# Scan averaging of third-order distortion

## Problem

A projection lens displaces each image point radially by an amount that grows as the cube of the distance from the optical axis. The lens is used in an ArF scanner whose slit is centred on the axis. Mask and wafer move along the short side of the slit, so each feature is exposed through a succession of field points with different displacements.

(a) Show that the distortion translates the local image without changing its shape.

(b) Express the accumulated dose as an average over the slit.

(c) Show that, to first order in the distortion, a printed contour is shifted by the slit average of the displacement.

(d) Find this average in both directions.

(e) Find the rms smear across the scan, and compare it with the smear along the scan.

(f) Evaluate the results at the end of a slit 26 mm wide and 8 mm high, with a distortion of 5 nm at its corner.

## Premises and conventions

1. **Coordinates.** All lengths refer to the wafer side. The origin lies on the optical axis and is fixed to the lens. The $x$ axis points across the scan and the $y$ axis along it. The slit covers $|x|\le w/2$ and $|y|\le h/2$, so $w$ and $h$ are its full width and full height. The pair $(x,y)$ denotes the position that the image of a feature would have without distortion, and $r^2=x^2+y^2$.

2. **Distortion.** The actual image position minus the undistorted one is
$$\mathbf d(x,y)=D\,r^2\,(x,y),\qquad d_x=Dx(x^2+y^2),\qquad d_y=Dy(x^2+y^2).$$
The constant $D$ has the dimension of an inverse area. A positive $D$ means an outward displacement. Apart from $\mathbf d$, the image of a given feature is the same at every $y$ in the slit.

3. **Local image.** The feature and its surroundings that contribute to its image are small enough for $\mathbf d$ to be taken as constant across them at each instant.

4. **Scan.** The stages are synchronised so that the undistorted image is at rest on the wafer. The speed $v$ is constant and directed along $y$. The slit illumination is uniform in $y$ and constant in time, with the pulses treated as a continuous exposure. Each feature crosses the full height of the slit.

5. **Resist.** The dose is the time integral of the image intensity. A printed contour is a line of constant dose $E_t$, and the intensity gradient does not vanish on it.

## Solution

### (a) Distortion translates the local image

Let $\mathbf u$ be a position on the wafer measured from the undistorted image of the feature. Consider one point of the illumination source and one component of the electric field. Its amplitude is a superposition of plane waves with transverse spatial frequencies $\mathbf f$ inside the pupil:
$$A(\mathbf u)=\int G(\mathbf f)\,e^{2\pi i\,\mathbf f\cdot\mathbf u}\,d^2f .$$
Here $G$ contains the mask spectrum and the pupil transmission.

With the convention that a wavefront aberration $W$ multiplies the integrand by $e^{2\pi iW/\lambda}$, where $\lambda$ is the vacuum wavelength, take
$$W(\mathbf f)=-\lambda\,\mathbf f\cdot\mathbf d .$$
The amplitude becomes
$$\int G(\mathbf f)\,e^{2\pi i\,\mathbf f\cdot\mathbf u}\,e^{-2\pi i\,\mathbf f\cdot\mathbf d}\,d^2f
=\int G(\mathbf f)\,e^{2\pi i\,\mathbf f\cdot(\mathbf u-\mathbf d)}\,d^2f
=A(\mathbf u-\mathbf d).$$

The displacement is the same for each source point and each field component. The intensity $I$ is the sum of the corresponding $|A|^2$, so it is translated as a whole:
$$I(\mathbf u)\longrightarrow I(\mathbf u-\mathbf d).$$

In terms of the normalised pupil coordinate $\boldsymbol\rho=\lambda\mathbf f/\mathrm{NA}$, with $\mathrm{NA}$ the numerical aperture on the wafer side, the aberration is
$$W=-\mathrm{NA}\,D\,r^2\,(x\rho_x+y\rho_y).$$
It is linear in the pupil coordinate and cubic in the field coordinate. The linear dependence on the pupil coordinate is what makes the change a translation.

### (b) The dose is a slit average

Let the feature enter the slit at $t=0$ at its lower edge. The opposite scan direction is treated by reversing the sign of $v$ and exchanging the entry and exit edges. During the exposure,
$$y(t)=-\frac h2+vt,\qquad 0\le t\le T,\qquad T=\frac hv,$$
while $x$ stays constant. Since the undistorted image is at rest on the wafer, $\mathbf u$ labels a fixed point of the resist. The dose there is
$$E(\mathbf u)=\int_0^T I\bigl(\mathbf u-\mathbf d(x,y(t))\bigr)\,dt .$$

Because $dt=dy/v$ and $1/v=T/h$,
$$E(\mathbf u)=\frac Th\int_{-h/2}^{h/2}I\bigl(\mathbf u-\mathbf d(x,y)\bigr)\,dy
=T\,\bigl\langle I(\mathbf u-\mathbf d)\bigr\rangle,$$
where the slit average of any function $g$ is defined by
$$\langle g\rangle=\frac1h\int_{-h/2}^{h/2}g(y)\,dy .$$
Each equal interval of $y$ has equal weight because the speed and the illumination are constant. Reversing the scan changes the order in which these intervals are exposed and leaves their weights unchanged, so the same average applies to both scan directions.

### (c) The printed shift is the mean displacement

Split the displacement into its mean and its deviation from the mean:
$$\mathbf d=\mathbf m+\boldsymbol\delta,\qquad \mathbf m=\langle\mathbf d\rangle,\qquad \langle\boldsymbol\delta\rangle=0 .$$
The pupil admits a bounded range of spatial frequencies, so $I$ is smooth and can be expanded in $\boldsymbol\delta$ about $\mathbf u-\mathbf m$:
$$I(\mathbf u-\mathbf m-\boldsymbol\delta)=I(\mathbf u-\mathbf m)-\sum_i\delta_i\,\partial_iI(\mathbf u-\mathbf m)+\frac12\sum_{i,j}\delta_i\delta_j\,\partial_i\partial_jI(\mathbf u-\mathbf m)+O(D^3).$$

The remainder is of third order in $D$ because $\boldsymbol\delta$ is proportional to $D$. On averaging, the term linear in $\boldsymbol\delta$ vanishes, which leaves
$$E(\mathbf u)=T\Bigl[I(\mathbf u-\mathbf m)+\frac12\sum_{i,j}C_{ij}\,\partial_i\partial_jI(\mathbf u-\mathbf m)\Bigr]+O(D^3),\qquad C_{ij}=\langle\delta_i\delta_j\rangle .$$

The two parts of the displacement therefore have different effects:

- The mean $\mathbf m$ translates the dose pattern. It is of first order in $D$.
- The covariance $C_{ij}$ changes the shape of the dose pattern. It is of second order in $D$.

To first order the condition $E(\mathbf u)=E_t$ reads $I(\mathbf u-\mathbf m)=E_t/T$. This is the undistorted contour translated by $\mathbf m$. The nonzero gradient ensures that a small change of dose moves the contour by a correspondingly small distance. Hence $\mathbf m$ is the printed shift to first order in $D$.

The smear is measured by the standard deviations of the two components,
$$\sigma_x=\sqrt{C_{xx}},\qquad \sigma_y=\sqrt{C_{yy}} .$$

### (d) Mean shift across and along the scan

The averages of the even powers of $y$ follow from
$$\langle y^{2n}\rangle=\frac1h\int_{-h/2}^{h/2}y^{2n}\,dy
=\frac2h\,\frac{(h/2)^{2n+1}}{2n+1}
=\frac{h^{2n}}{2^{2n}(2n+1)} .$$
For $n=1,2,3$ this gives
$$\langle y^2\rangle=\frac{h^2}{12},\qquad
\langle y^4\rangle=\frac{h^4}{80},\qquad
\langle y^6\rangle=\frac{h^6}{448}.$$
The averages of odd powers vanish because the slit is symmetric about $y=0$.

Across the scan, $x$ is constant during the average, so
$$m_x=\langle Dx(x^2+y^2)\rangle=Dx\bigl(x^2+\langle y^2\rangle\bigr).$$
Therefore
$$\boxed{m_x=Dx\left(x^2+\frac{h^2}{12}\right)} .$$

Along the scan both terms are odd in $y$:
$$\boxed{m_y=D\bigl(x^2\langle y\rangle+\langle y^3\rangle\bigr)=0} .$$

Written as
$$m_x=Dx^3+\frac{Dh^2}{12}\,x,$$
the printed shift consists of a cubic term and a linear term. The cubic term is the displacement on the line $y=0$. The linear term is a change of magnification across the scan, and since $m_y=0$ there is no matching change along the scan. The two-dimensional distortion of the lens is thus printed as a displacement that depends on $x$ and points along $x$.

### (e) Smear across and along the scan

Subtracting the mean from $d_x$ removes the term $Dx^3$:
$$\delta_x=d_x-m_x=Dx\left(y^2-\frac{h^2}{12}\right).$$
Its mean square is
$$\sigma_x^2=D^2x^2\bigl(\langle y^4\rangle-\langle y^2\rangle^2\bigr)
=D^2x^2h^4\left(\frac1{80}-\frac1{144}\right).$$
With the common denominator 720,
$$\frac1{80}-\frac1{144}=\frac{9-5}{720}=\frac1{180}.$$
Since $\sqrt{180}=6\sqrt5$, the positive square root is
$$\boxed{\sigma_x=\frac{|Dx|\,h^2}{6\sqrt5}} .$$
The modulus is needed because $D$ and $x$ can have either sign, while an rms value is not negative.

Along the scan the mean is zero, so $\delta_y=d_y$ and
$$\sigma_y^2=D^2\bigl\langle y^2(x^2+y^2)^2\bigr\rangle
=D^2\bigl(x^4\langle y^2\rangle+2x^2\langle y^4\rangle+\langle y^6\rangle\bigr).$$
Inserting the three averages gives
$$\sigma_y^2=D^2h^2\left(\frac{x^4}{12}+\frac{x^2h^2}{40}+\frac{h^4}{448}\right).$$
A zero mean shift along the scan therefore does not imply a zero smear in that direction.

For $D\ne0$ and $x\ne0$, division by $\sigma_x^2=D^2x^2h^4/180$ yields
$$\frac{\sigma_y^2}{\sigma_x^2}=15\,\frac{x^2}{h^2}+\frac92+\frac{45}{112}\,\frac{h^2}{x^2}.$$
All three terms are positive and the middle one exceeds 1. The smear along the scan is thus larger than the smear across it at every such $x$. On the line $x=0$ the cross-scan smear vanishes, while $\sigma_y=|D|h^3/\sqrt{448}$ remains.

The mixed covariance is
$$C_{xy}=\langle\delta_x\delta_y\rangle=0,$$
because $\delta_x$ is even in $y$ and $\delta_y$ is odd. The second-order term in the dose therefore contains $\sigma_x^2\,\partial_x^2I$ and $\sigma_y^2\,\partial_y^2I$, with no mixed derivative.

### (f) Numerical illustration

The given slit has $w=$ 26 mm and $h=$ 8 mm. The given corner distortion of 5 nm is taken as the length of the displacement vector, directed outward, so $D>0$.

**Distortion coefficient.** The corner lies at the radius
$$r_c=\sqrt{\left(\frac w2\right)^2+\left(\frac h2\right)^2},$$
which is 13.60 mm. The length of $\mathbf d$ is $|D|r^3$, so $D=|\mathbf d_c|/r_c^3$, where $\mathbf d_c$ is the corner displacement. This gives $D=$ 1.987 nm/cm³.

**Displacement during the scan.** Consider a feature at the end of the slit, $x=w/2=$ 13 mm. Its cross-scan displacement is $Dx^3$ at $y=0$ and $Dx(x^2+h^2/4)$ at $y=\pm h/2$. The results for this feature are:

| Quantity | Formula | Value (nm) |
|---|---|---:|
| Cross-scan displacement at $y=0$ | $Dx^3$ | 4.366 |
| Cross-scan displacement at $y=\pm h/2$ | $Dx(x^2+h^2/4)$ | 4.779 |
| Printed shift across the scan | $Dx(x^2+h^2/12)$ | 4.503 |
| Printed shift along the scan | $0$ | 0 |
| Rms smear across the scan | $\lvert Dx\rvert h^2/(6\sqrt5)$ | 0.123 |
| Rms smear along the scan | $\sigma_y$ from part (e) | 0.820 |

The feature is printed 4.503 nm outward across the scan, with no first-order shift along it. At the opposite end of the slit, $x=-w/2$, the cross-scan shift has the same size and the opposite sign, and both rms smears are unchanged.

The split of the displacement into its mean and its deviation in part (c) is plotted here over the scan for the feature at $x=w/2=$ 13 mm, with $h=$ 8 mm and $D=$ 1.987 nm/cm³. The component $d_x$ stays close to its mean $m_x$, while $d_y$ passes from negative to positive values and averages to zero. The wider excursion of $d_y$ about its mean gives the larger smear along the scan.

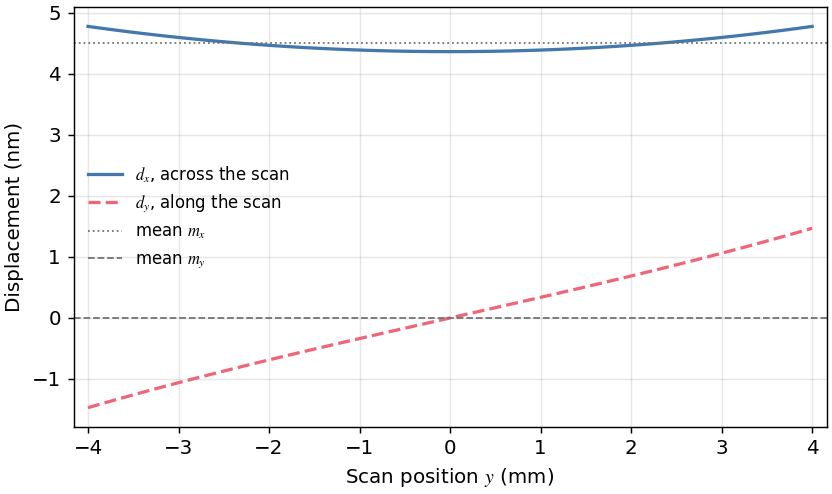

